# Parabolic decay of a DRAM storage node by depletion-region generation

## Problem

A planar DRAM cell consists of an access transistor and a storage capacitor $C_s$. Its storage node is an n⁺ region in a p-type substrate, so the node is one side of a pn junction of area $A$. At $t=0$ a "1" is written: the node is charged to $V_0$ and the access transistor is switched off. Electron–hole pairs generated in the depletion layer of the junction then discharge the node. The retention time $t_R$ is the longest wait after which the cell still gives the sense amplifier the signal it needs.

### Conventions

The node voltage $V$ and the bit-line voltage are measured from ground. The substrate is held at $-V_{bb}$, so $V_{bb}$ is a positive number and the reverse bias of the junction is $V+V_{bb}$. With the positive built-in voltage $V_{bi}$, the total potential drop across the junction is

$$U = V + V_{bb} + V_{bi}. \tag{1}$$

The elementary charge $q$ is positive, $k$ is Boltzmann's constant, and $\varepsilon=\varepsilon_r\varepsilon_0$ is the permittivity of the semiconductor. The leakage current $I$ counts as positive when it lowers the charge of the node. On $V$, $U$, $I$ and the depletion width $W$, the subscript 0 marks the value at $t=0$ and the subscript $R$ the value at $t=t_R$.

### Premises

1. The junction is abrupt and one-dimensional, and it is treated in the depletion approximation. It is taken in the one-sided limit $N_D\gg N$, in which the depletion layer and the whole drop $U$ lie in the substrate. The dopants are fully ionised and the carriers obey Boltzmann statistics.
2. The junction is reverse biased, $V+V_{bb}>0$. The electron and hole densities are set to zero throughout the depletion layer, whose width follows the node voltage without delay.
3. Pairs are generated at Shockley–Read–Hall centres of a single energy level, treated as a uniform continuum. Every generated pair is separated by the field and collected.
4. This generation current is the sole current at the node between writing and reading.
5. The capacitance of the node is the constant $C_s$, and its counter-electrode is at a fixed potential. Part (e) adds the charge of the depletion layer to this balance.
6. In a read, the access transistor brings the node and the precharged bit line to a common voltage. The sense amplifier compares this voltage with the precharge level.

### Data

The semiconductor is a model system. The entries marked "assumed" are round model parameters, and all results below belong to this model.

| Quantity | Symbol | Value | Status |
|---|---|---|---|
| Junction area | $A$ | 1 µm² | given |
| Storage capacitance | $C_s$ | 50 fF | given |
| Written level | $V_0$ | 2.5 V | given |
| Magnitude of substrate bias | $V_{bb}$ | 0.5 V | given |
| Bit-line precharge | $V_p$ | 1.25 V | given |
| Temperature | $T$ | 300 K | given |
| Bit-line capacitance | $C_B$ | 250 fF | assumed |
| Smallest readable signal | $v_{\min}$ | 100 mV | assumed |
| Substrate acceptor density | $N$ | 10¹⁷ cm⁻³ | assumed |
| Node donor density | $N_D$ | 10¹⁹ cm⁻³ | assumed |
| Relative permittivity | $\varepsilon_r$ | 12 | assumed |
| Intrinsic density at $T$ | $n_i$ | 10¹⁰ cm⁻³ | assumed |
| Band gap | $E_g$ | 1.1 eV | assumed |
| Electron lifetime | $\tau_n$ | 500 ns | assumed |
| Hole lifetime | $\tau_p$ | 500 ns | assumed |

The level $E_t$ of the centres is assumed to coincide with the intrinsic level $E_i$.

### Tasks

- **(a)** Find the depletion width and the generation current as functions of $U$, and evaluate them just after the write.
- **(b)** Derive the node voltage $V(t)$, state the interval of time in which it holds, and tabulate it.
- **(c)** Find the lowest node voltage that is read as a "1", and the retention time.
- **(d)** Compare $t_R$ with the estimate that holds the current at its initial value. Find $t_R$ for $V_{bb}$ = 1.5 V.
- **(e)** Find the change in $t_R$ when the depletion charge is counted in addition to the charge on $C_s$.
- **(f)** Find $t_R$ at $T_h$ = 360 K, and the shortest generation lifetime that permits a refresh interval $t_{\mathrm{ref}}$ = 64 ms at that temperature.

## Solution

### (a) Depletion width and generation current

Let $x$ run from the junction into the substrate, and let $\psi(x)$ be the electrostatic potential measured from the neutral substrate. The depletion layer $0<x<W$ holds ionised acceptors of charge density $-qN$, so Poisson's equation reads

$$\frac{d^2\psi}{dx^2}=\frac{qN}{\varepsilon}.$$

At the edge $x=W$ both the potential and the field vanish. Two integrations give

$$\psi(x)=\frac{qN}{2\varepsilon}\,(W-x)^2 .$$

By premise 1 the whole drop lies in this layer, so $\psi(0)=U$. Solving for the width,

$$W=b\sqrt{U},\qquad b=\sqrt{\frac{2\varepsilon}{qN}}. \tag{2}$$

For electron and hole densities $n$ and $p$, the steady-state Shockley–Read–Hall law gives the net rate of pair generation per volume as

$$G=\frac{n_i^2-np}{\tau_p\,(n+n_ie^{z})+\tau_n\,(p+n_ie^{-z})},\qquad z=\frac{E_t-E_i}{kT}.$$

Premise 2 sets $n=p=0$, which leaves

$$G=\frac{n_i}{\tau_g},\qquad \tau_g=\tau_p\,e^{z}+\tau_n\,e^{-z}. \tag{3}$$

This defines the generation lifetime $\tau_g$. For the assumed level $z=0$, so $\tau_g=\tau_n+\tau_p$ = 1 µs.

The field $-d\psi/dx$ points from the node into the substrate. It drives the electron of each pair to the node and the hole to the substrate, so each pair changes the node charge by $-q$. The rate $G$ is uniform over the depleted volume $AW$, and therefore

$$I=qGAW=\frac{q\,n_iA\,W}{\tau_g}=\frac{q\,n_iA\,b}{\tau_g}\sqrt{U}. \tag{4}$$

The current depends on the node voltage through the size of the generating volume.

**Numbers.** Under premise 1 the built-in voltage is

$$V_{bi}=\frac{kT}{q}\ln\frac{N N_D}{n_i^2}. \tag{5}$$

With $kT/q$ = 25.85 mV and a logarithm of 36.84, this is $V_{bi}$ = 0.952 V. Equation (1) gives

$U_0$ = 2.5 V + 0.5 V + 0.952 V = 3.952 V.

In SI units $\varepsilon$ = 1.06 × 10⁻¹⁰ F/m and $qN$ = 1.60 × 10⁴ C/m³. Since 1 F = 1 C/V, the ratio $\varepsilon/(qN)$ has the unit m²/V, and $b$ = 115 $\mathrm{nm\,V^{-1/2}}$. The initial width is

$W_0$ = (115 $\mathrm{nm\,V^{-1/2}}$)(1.988 $\mathrm{V^{1/2}}$) = 229 nm.

The generation rate is $G$ = 1.00 × 10¹⁶ cm⁻³ s⁻¹ and the depleted volume is $AW_0$ = 2.29 × 10⁻¹³ cm³. Their product is 2290 pairs per second, so

$I_0$ = (1.602 × 10⁻¹⁹ C)(2290 s⁻¹) = 0.367 fA.

### (b) The decay law

By premises 4 and 5 the charge balance of the node is

$$C_s\frac{dV}{dt}=-I.$$

The voltages $V_{bb}$ and $V_{bi}$ are constant, so $dU/dt=dV/dt$. Inserting equation (4) gives a closed equation for $U$:

$$\frac{dU}{dt}=-a\sqrt{U},\qquad a=\frac{q\,n_iA}{\tau_gC_s}\sqrt{\frac{2\varepsilon}{qN}}. \tag{6}$$

Separate the variables and integrate from the write to the time $t$:

$$\int_{U_0}^{U}\frac{dU'}{\sqrt{U'}}=2\left(\sqrt{U}-\sqrt{U_0}\right)=-a\,t.$$

The square root of the total junction potential thus falls linearly in time,

$$\boxed{\sqrt{U(t)}=\sqrt{U_0}-\frac{a\,t}{2}} \tag{7}$$

Squaring and subtracting $V_{bb}+V_{bi}$ gives the node voltage, which is a parabola in $t$:

$$V(t)=V_0-a\sqrt{U_0}\;t+\frac{a^2}{4}\,t^2. \tag{8}$$

Equations (4) and (6) combine to $I=C_sa\sqrt{U}$, so the linear term of equation (8) is $-I_0t/C_s$, the droop at the initial current. The quadratic term is positive because a falling node voltage narrows the depletion layer and reduces the current.

The width and the current are both proportional to $\sqrt{U}$, so both are linear in time:

$$W(t)=W_0-\frac{\varepsilon\,n_iA}{N\tau_gC_s}\,t,\qquad I(t)=I_0-\frac{C_sa^2}{2}\,t. \tag{9}$$

The coefficient in the first relation is $ab/2$, written out with $b^2=2\varepsilon/(qN)$.

**Interval of validity.** Premise 2 requires $V+V_{bb}>0$, that is $U>V_{bi}$. By equation (7) this restricts the solution to

$$0\le t<t_{\mathrm{end}}=\frac{2}{a}\left(\sqrt{U_0}-\sqrt{V_{bi}}\right). \tag{10}$$

The vertex of the parabola lies at $t=2\sqrt{U_0}/a$, where $U$ would be zero. This is later than $t_{\mathrm{end}}$, so the solution is a part of the falling branch.

**Numbers.** The first factor of $a$ has the unit C·m⁻³·m²/(s·F) = V/(m·s). Its value is $qn_iA/(\tau_gC_s)$ = 3.20 × 10⁴ V/(m·s), and with $b$ expressed in metres,

$a$ = (3.20 × 10⁴ $\mathrm{V\,m^{-1}s^{-1}}$)(1.15 × 10⁻⁷ $\mathrm{m\,V^{-1/2}}$) = 0.00369 $\mathrm{V^{1/2}\,s^{-1}}$.

The product $at$ therefore has the unit of $\sqrt{U}$, as equation (7) requires. The initial rate of droop is $a\sqrt{U_0}$ = 7.34 mV/s, and the quadratic coefficient is $a^2/4$ = 3.40 × 10⁻⁶ V/s². The depletion edge moves toward the junction at 0.213 nm/s, and the solution holds up to $t_{\mathrm{end}}$ = 549 s.

The table follows from equations (8) and (9). Its last column is the initial tangent $V_0-I_0t/C_s$, which lies below $V(t)$ by $a^2t^2/4$.

| $t$ (s) | $V$ (V) | $W$ (nm) | $I$ (fA) | Tangent (V) |
|---|---|---|---|---|
| 0 | 2.500 | 229 | 0.367 | 2.500 |
| 50 | 2.142 | 218 | 0.350 | 2.133 |
| 100 | 1.800 | 208 | 0.333 | 1.766 |
| 200 | 1.169 | 186 | 0.299 | 1.033 |
| 400 | 0.110 | 144 | 0.231 | -0.435 |

### (c) Read threshold and retention time

Before a read the node is at $V$ and the bit line at $V_p$. Afterwards both are at $V_p+v$, where $v$ is the signal seen by the sense amplifier. Conservation of charge gives

$$C_sV+C_BV_p=(C_s+C_B)(V_p+v),$$

and hence

$$v=\frac{C_s}{C_s+C_B}\,(V-V_p). \tag{11}$$

The transfer ratio $C_s/(C_s+C_B)$ is 0.167, so a freshly written "1" gives $v$ = 208 mV. The cell is read correctly as long as $v\ge v_{\min}$. The lowest such node voltage is

$$V_R=V_p+\left(1+\frac{C_B}{C_s}\right)v_{\min}. \tag{12}$$

Here $V_R$ = 1.25 V + 0.60 V = 1.85 V. The permitted droop is $\Delta V=V_0-V_R$ = 0.650 V, and the junction potential at the threshold is $U_R=U_0-\Delta V$ = 3.302 V.

Setting $U=U_R$ in equation (7) gives the retention time:

$$t_R=\frac{2}{a}\left(\sqrt{U_0}-\sqrt{U_R}\right). \tag{13}$$

With the numbers above,

$t_R$ = 2 × (1.9881 − 1.8173) $\mathrm{V^{1/2}}$ / (0.00369 $\mathrm{V^{1/2}\,s^{-1}}$) = **92.6 s**.

This is shorter than $t_{\mathrm{end}}$, so the junction stays reverse biased over the whole interval. During it the node loses the charge $C_s\Delta V$ = 32.5 fC, which corresponds to 2.03 × 10⁵ collected electrons.

The parabola $V(t)$ of equation (8) is compared in the figure with its initial tangent $V_0-I_0t/C_s$, which holds the current at $I_0$, for $T$ = 300 K and $V_{bb}$ = 0.5 V. The parabola reaches the threshold $V_R$ = 1.85 V at $t_R$ = 92.6 s, when the tangent lies only 29 mV below it. The narrowing depletion layer keeps reducing the current, and the gap between the curves grows as $t^2$, to 0.54 V at $t$ = 400 s.

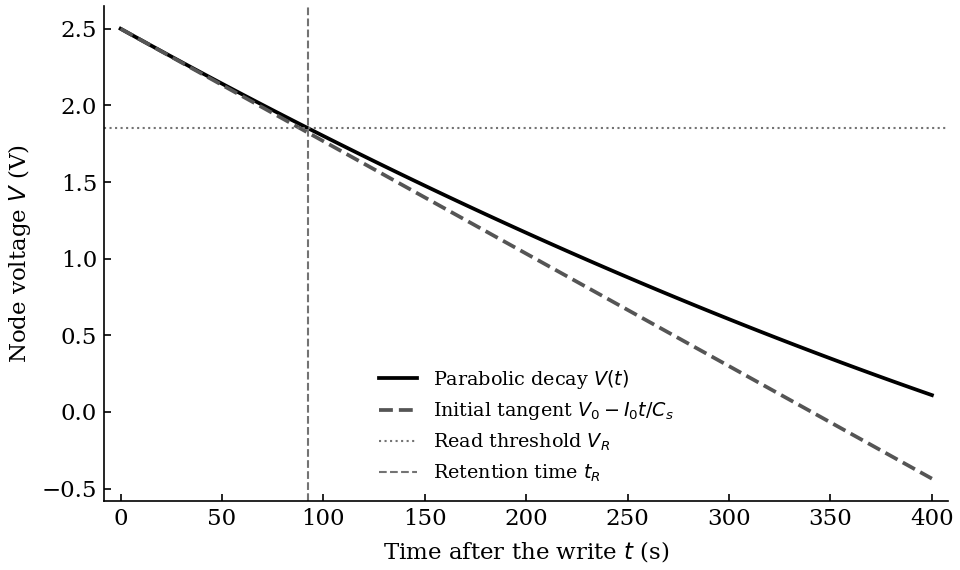

A "0" written as $V=0$ also leaves the junction reverse biased, by $V_{bb}$. Generation lowers this node voltage too, and by equation (11) its negative signal then grows in magnitude. Within the premises it is therefore the stored "1" that sets the retention time.

### (d) Constant-current estimate and substrate bias

Multiply and divide equation (13) by $\sqrt{U_0}+\sqrt{U_R}$, and use $U_0-U_R=\Delta V$ and $I=C_sa\sqrt{U}$:

$$t_R=\frac{2\,\Delta V}{a\left(\sqrt{U_0}+\sqrt{U_R}\right)}=\frac{C_s\,\Delta V}{\tfrac12\,(I_0+I_R)}. \tag{14}$$

The retention time is the lost charge divided by the arithmetic mean of the initial and final currents. This agrees with equation (9), since the time average of a linear function is the mean of its end values. With $I_R$ = 0.335 fA the mean current is 0.351 fA, and

$t_R$ = 32.5 fC / 0.351 fA = 92.6 s.

Holding the current at $I_0$ instead gives $t_{\mathrm{lin}}=C_s\Delta V/I_0$ = 88.6 s. The ratio of the two times is

$$\frac{t_{\mathrm{lin}}}{t_R}=\frac12\left(1+\sqrt{\frac{U_R}{U_0}}\right). \tag{15}$$

Because $0<U_R<U_0$, this ratio lies between 1/2 and 1, and the constant-current estimate is a lower bound on $t_R$. For this cell it falls short by 4.3 %.

The substrate bias leaves $a$ and $\Delta V$ unchanged and shifts $U_0$ and $U_R$ by the same amount. Differentiating equation (13) gives

$$\frac{\partial t_R}{\partial V_{bb}}=\frac1a\left(\frac{1}{\sqrt{U_0}}-\frac{1}{\sqrt{U_R}}\right)<0. \tag{16}$$

A more negative substrate widens the depletion layer at each node voltage, so the same charge is removed sooner. For $V_{bb}$ = 1.5 V the potentials are $U_0$ = 4.952 V and $U_R$ = 4.302 V, and equation (13) gives $t_R$ = 81.9 s.

### (e) Including the depletion charge

The n⁺ side of the junction carries a positive charge $qNAW$ that balances the ionised acceptors. By equation (2), its derivative with respect to $U$ is the junction capacitance

$$C_j=qNA\,\frac{dW}{dU}=\frac{\varepsilon A}{W}. \tag{17}$$

This rises from 0.464 fF at the write to 0.508 fF at the threshold. With the depletion charge counted in addition to the charge on $C_s$, the balance becomes

$$C_s\frac{dU}{dt}+qNA\,\frac{dW}{dt}=-\frac{q\,n_iA\,W}{\tau_g}.$$

Dividing by the right-hand side and solving for $dt$ gives

$$dt=-\frac{dU}{a\sqrt{U}}-\frac{N\tau_g}{n_i}\,\frac{dW}{W}.$$

Keep the threshold $V_R$ of part (c) and integrate from $U_0$ to $U_R$. The first term reproduces equation (13). With $W_0/W_R=\sqrt{U_0/U_R}$, the second adds the time

$$\delta t=\frac{N\tau_g}{2n_i}\,\ln\frac{U_0}{U_R}. \tag{18}$$

The prefactor is 5 s and the logarithm is 0.180, so $\delta t$ = 0.898 s, or 0.970 % of $t_R$.

The two times can also be written as $t_R=\int C_s\,dU/I$ and $\delta t=\int C_j\,dU/I$, both taken from $U_R$ to $U_0$. The ratio $\delta t/t_R$ is thus an average of $C_j/C_s$ with the positive weight $1/I$. It must lie between the end values of $C_j/C_s$, which are 0.928 % and 1.02 %, and the computed ratio does. Part (f) returns to the constant capacitance of premise 5.

### (f) Higher temperature and the refresh condition

Assume that $E_g$, $\varepsilon$, the lifetimes and the read threshold do not depend on temperature, and that the centres stay at the intrinsic level. Assume also parabolic bands with constant masses, so that the effective densities of states scale as $T^{3/2}$. The law of mass action then gives

$$\frac{n_i(T_h)}{n_i(T)}=\left(\frac{T_h}{T}\right)^{3/2}\exp\left[\frac{E_g}{2k}\left(\frac1T-\frac1{T_h}\right)\right]. \tag{19}$$

At 360 K this ratio is 45.6, so $n_i(T_h)$ = 4.56 × 10¹¹ cm⁻³. Equation (5), evaluated at $T_h$, gives $V_{bi}$ = 0.906 V, and the potentials become $U_0$ = 3.906 V and $U_R$ = 3.256 V. The coefficient $a$ is proportional to $n_i$ and rises to 0.168 $\mathrm{V^{1/2}\,s^{-1}}$. Equation (13) gives

$t_R(T_h)$ = **2.04 s**.

To separate the two effects of temperature, insert $a$ from equation (6) into equation (14):

$$t_R=\frac{\tau_g\,C_s\,\Delta V}{n_iA\left(\sqrt{U_0}+\sqrt{U_R}\right)}\sqrt{\frac{2N}{q\,\varepsilon}}. \tag{20}$$

Heating multiplies $n_i$ by 45.6 and, through $V_{bi}$, the sum of square roots by 0.9935. The retention time is divided by the product of these factors, 45.3. The change in the built-in voltage thus alters the result by less than 1 %, and the rest of the change comes from the intrinsic density.

A refresh restores the node to $V_0$, so the data survive if $t_R\ge t_{\mathrm{ref}}$. By equation (20), $t_R$ is proportional to $\tau_g$ when the other parameters are fixed. The shortest admissible generation lifetime is therefore

$$\tau_{g,\min}=\tau_g\,\frac{t_{\mathrm{ref}}}{t_R(T_h)}. \tag{21}$$

With the numbers above,

$\tau_{g,\min}$ = (1 µs)(64 ms)/(2.04 s) = **31.3 ns**.

Under premises 1 to 6 and the temperature dependence assumed in this part, the model cell meets the refresh condition at 360 K, with a retention time 31.9 times the refresh interval.